## Prandtl number and admissible range of the ellipsoidal BGK model

### Model and conventions

A monatomic gas has velocity distribution $f$, number density $n$, mass density $\rho=nm$, mean velocity $\mathbf u$ and peculiar velocity $\mathbf C=\mathbf c-\mathbf u$. The pressure tensor and heat flux are

$$P_{ij}=m\int C_iC_j f\,d^3c,\qquad q_i=\frac m2\int C_iC^2 f\,d^3c,$$

with $p=\tfrac13\operatorname{tr}P=nk_BT$. The ellipsoidal BGK model replaces the collision integral by

$$J(f)=\frac{G-f}{\tau},\qquad \Lambda=(1-b)\frac{k_BT}{m}I+b\,\frac{P}{\rho}.$$

Here $G$ is the Gaussian with the density and mean velocity of $f$ and covariance $\Lambda$. The time $\tau$ depends on $n$ and $T$ alone, and $b$ is a real constant. Since $\operatorname{tr}\Lambda=3k_BT/m$, $J$ conserves particle number, momentum and energy.

Viscosity $\mu$ and thermal conductivity $\kappa$ are defined by $P_{xy}=-\mu\,u_y'$ and $q_x=-\kappa T'$ for gradients along $x$. The Prandtl number is $\mathrm{Pr}=c_p\mu/\kappa$, with $c_p=\tfrac52k_B/m$ per unit mass.

### Two modes suffice

Let $\mathbf u=(0,u_y(x),0)$, let $T$ depend on $x$, and let $p$ be uniform, with no external force. The Euler equations then give vanishing time derivatives of $n$, $\mathbf u$ and $T$ at leading order. Set $\theta=\sqrt{k_BT/m}$ and $\mathbf v=\mathbf C/\theta$, and write $f=M(1+\varphi)$, where $M$ is the local Maxwellian and $\varphi$ is linear in the gradients. Angle brackets denote averages over the unit Gaussian in $\mathbf v$.

At uniform pressure $n'/n=-T'/T$, so streaming acts on $M$ as

$$c_x\,\partial_x M=M\left[u_y'\,A+\frac{\theta T'}{T}\,B\right],\qquad A=v_xv_y,\quad B=\tfrac12v_x(v^2-5).$$

These two functions are the whole basis. Both are orthogonal to $1$, $\mathbf v$ and $v^2$, so they leave density, velocity and temperature unchanged. Their norms are $\langle A^2\rangle=1$ and $\langle B^2\rangle=\tfrac52$, and $\langle AB\rangle=0$ by parity.

**The shear mode.** For $\varphi=aA$ the scaled shear stress is $P_{xy}/p=a\langle A^2\rangle=a$. The covariance of $G$, in units of $\theta^2$, therefore has the off-diagonal element $ba$. Expanding the Gaussian to first order gives $G=M(1+baA)$. Hence the linearised operator $L$, defined by $J=ML\varphi$, obeys

$$LA=-\frac{1-b}{\tau}A.$$

**The heat mode.** For $\varphi=B$ the correction to $P$ vanishes by parity. Thus $G=M$ to first order, and

$$LB=-\frac1\tau B.$$

In the basis $(A,B)$ the operator is the matrix

$$L=-\frac1\tau\begin{pmatrix}1-b&0\\0&1\end{pmatrix}.$$

The parameter $b$ changes the relaxation rate of stress and leaves that of heat flux alone.

### Closed solution

The equation to solve is $u_y'A+(\theta T'/T)B=L\varphi$. For $b\neq1$ its solution is

$$\varphi=-\frac{\tau u_y'}{1-b}\,A-\frac{\tau\theta T'}{T}\,B .$$

The shear stress is $P_{xy}=p\langle A\varphi\rangle=-p\tau u_y'/(1-b)$. For the heat flux, $v_xv^2=2B+5v_x$ and $\langle v_xB\rangle=0$ give

$$q_x=\frac{mn\theta^3}{2}\langle v_xv^2\varphi\rangle
=-mn\theta^3\,\frac{\tau\theta T'}{T}\langle B^2\rangle
=-\frac52\,\frac{k_B}{m}\,p\tau\,T'.$$

Therefore

$$\boxed{\mu=\frac{p\tau}{1-b},\qquad \kappa=\frac52\frac{k_B}{m}p\tau,\qquad \mathrm{Pr}=\frac1{1-b}.}$$

At $b=1$ the shear mode does not relax, and the equation has no solution for $u_y'\neq0$. A finite positive viscosity requires $b<1$.

### Which values of $b$ are admissible?

The Gaussian $G$ exists as a normalisable density when $\Lambda$ is positive definite. Let $p\lambda_i$ be the eigenvalues of a positive definite $P$. Because $\lambda_1+\lambda_2+\lambda_3=3$, each $\lambda_i$ lies in the open interval $(0,3)$. The matrix $\Lambda$ has the same eigenvectors, and its eigenvalues in units of $\theta^2$ are

$$g_i=1-b+b\lambda_i .$$

This function is linear in $\lambda_i$, with end values $1-b$ at $\lambda_i=0$ and $1+2b$ at $\lambda_i=3$. If both end values are non-negative, $g_i>0$ throughout the open interval, since the two cannot vanish together. If either is negative, $g_i<0$ sufficiently near that end.

This end-value test is illustrated by plotting $g_i$ against $\lambda_i$ for five fixed values of $b$. The lines for $b=-\tfrac12$ and $b=1$ reach zero exactly at $\lambda_i=3$ and $\lambda_i=0$, respectively, while the line for $b=\tfrac12$ stays positive throughout. For $b=-$0.6 the line becomes negative near $\lambda_i=3$, and for $b=$ 1.2 it is negative near $\lambda_i=0$.

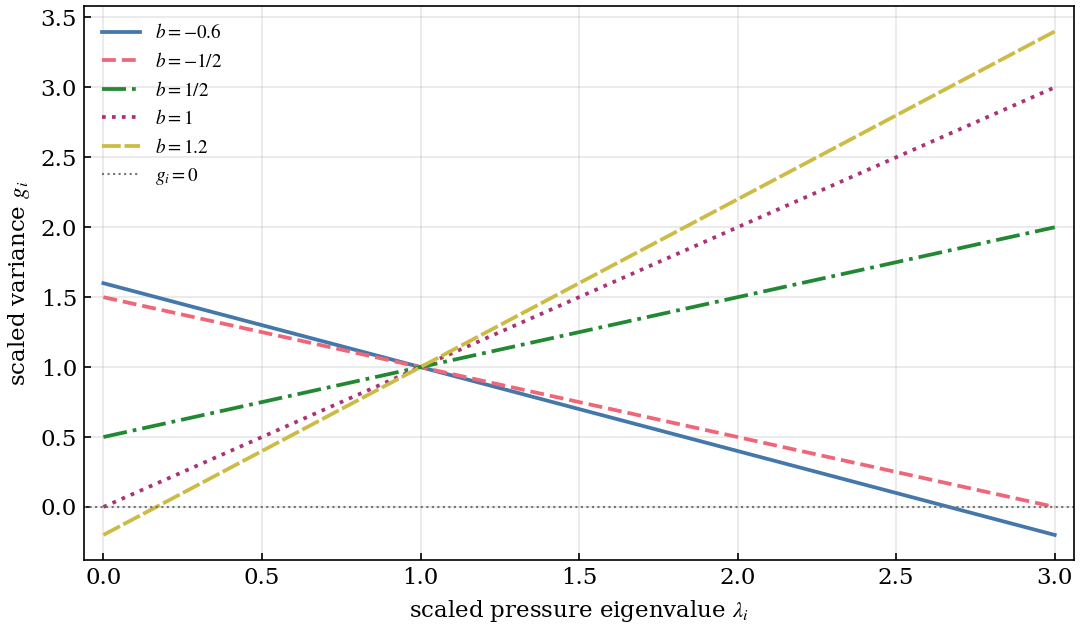

A one-parameter family reaches both ends:

$$\frac Pp=\operatorname{diag}(1+2s,\,1-s,\,1-s),\qquad -\tfrac12<s<1 .$$

Its axial eigenvalue runs through all of $(0,3)$. Positivity for every positive definite $P$ is thus equivalent to

$$-\tfrac12\le b\le1 .$$

With finite viscosity the range is $-\tfrac12\le b<1$. Since $1/(1-b)$ increases with $b$, this maps onto $\tfrac23\le\mathrm{Pr}<\infty$. A prescribed $\mathrm{Pr}=\tfrac23$ fixes $b=-\tfrac12$, the lower edge.

### Numbers for a helium-filled cavity behind a wafer

Take helium process gas at 1 kPa and 300 K, with atomic mass 4.0026 amu, in a cavity of depth 5 mm behind a wafer. The model uses an assumed relaxation time $\tau$ of 30 ns and $b=-\tfrac12$. The results below belong to this model gas.

The length $\theta\tau$ is 23.7 µm. The middle of the cavity lies more than 100 such lengths from either surface, and the gradients are evaluated there. The formulas give

- $\mu$ = 2.00 × 10⁻⁵ Pa s,
- $\kappa$ = 0.156 W/(m K),
- $\mathrm{Pr}=c_p\mu/\kappa$ = 0.667.

Let the velocity gradient be 100 s⁻¹ and the temperature gradient 1 K/mm. The coefficients of $A$ and $B$ in $\varphi$ then have magnitudes 2.00 × 10⁻⁶ and 7.89 × 10⁻⁵. The shear stress has magnitude 0.00200 Pa and the heat flux 156 W/m².

The admissible range is tested with a separate, strongly anisotropic state of the family above, $s$ = 0.9. Its axial and transverse values of $g_i$ are $1+2bs$ and $1-bs$.

| $b$ | $1/(1-b)$ | axial $g$ | transverse $g$ |
|---|---|---|---|
| −0.6 | 0.625 | −0.0800 | 1.54 |
| −1/2 | 0.667 | 0.100 | 1.45 |
| 0 | 1 | 1 | 1 |
| 1/2 | 2 | 1.90 | 0.550 |

In the first row the axial variance is negative. The Gaussian exponent would grow along that axis, so $G$ does not exist, although the formula for $\mathrm{Pr}$ still returns a number. In the second row both variances are positive.

### Comparison with the general statement

For arbitrary smooth flow without external force, eliminating time derivatives with the Euler equations gives the first-order source

$$S_{ij}v_iv_j+\frac{\theta}{2T}(v^2-5)\,\mathbf v\cdot\nabla T,\qquad
S_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)-\tfrac13\delta_{ij}\nabla\cdot\mathbf u ,$$

with repeated indices summed. For a symmetric traceless matrix $a_{ij}$, the perturbation $\varphi=a_{ij}v_iv_j$ produces $(P_{ij}-p\delta_{ij})/p=2a_{ij}$. The first-order change of $G/M$ is half the change of its scaled covariance contracted with $v_iv_j$, namely $b\,a_{ij}v_iv_j$. All five stress modes therefore relax at the rate $(1-b)/\tau$. The three heat modes are odd in $\mathbf v$, leave $P$ unchanged, and relax at the rate $1/\tau$.

It follows that

$$P_{ij}-p\delta_{ij}=-\frac{2p\tau}{1-b}S_{ij},\qquad
\mathbf q=-\frac52\frac{k_B}{m}p\tau\,\nabla T .$$

These are the coefficients of the two-mode model. The reduction loses nothing at first order in the gradients: the source for the chosen flow lies entirely in the span of $A$ and $B$, and $L$ maps that span into itself.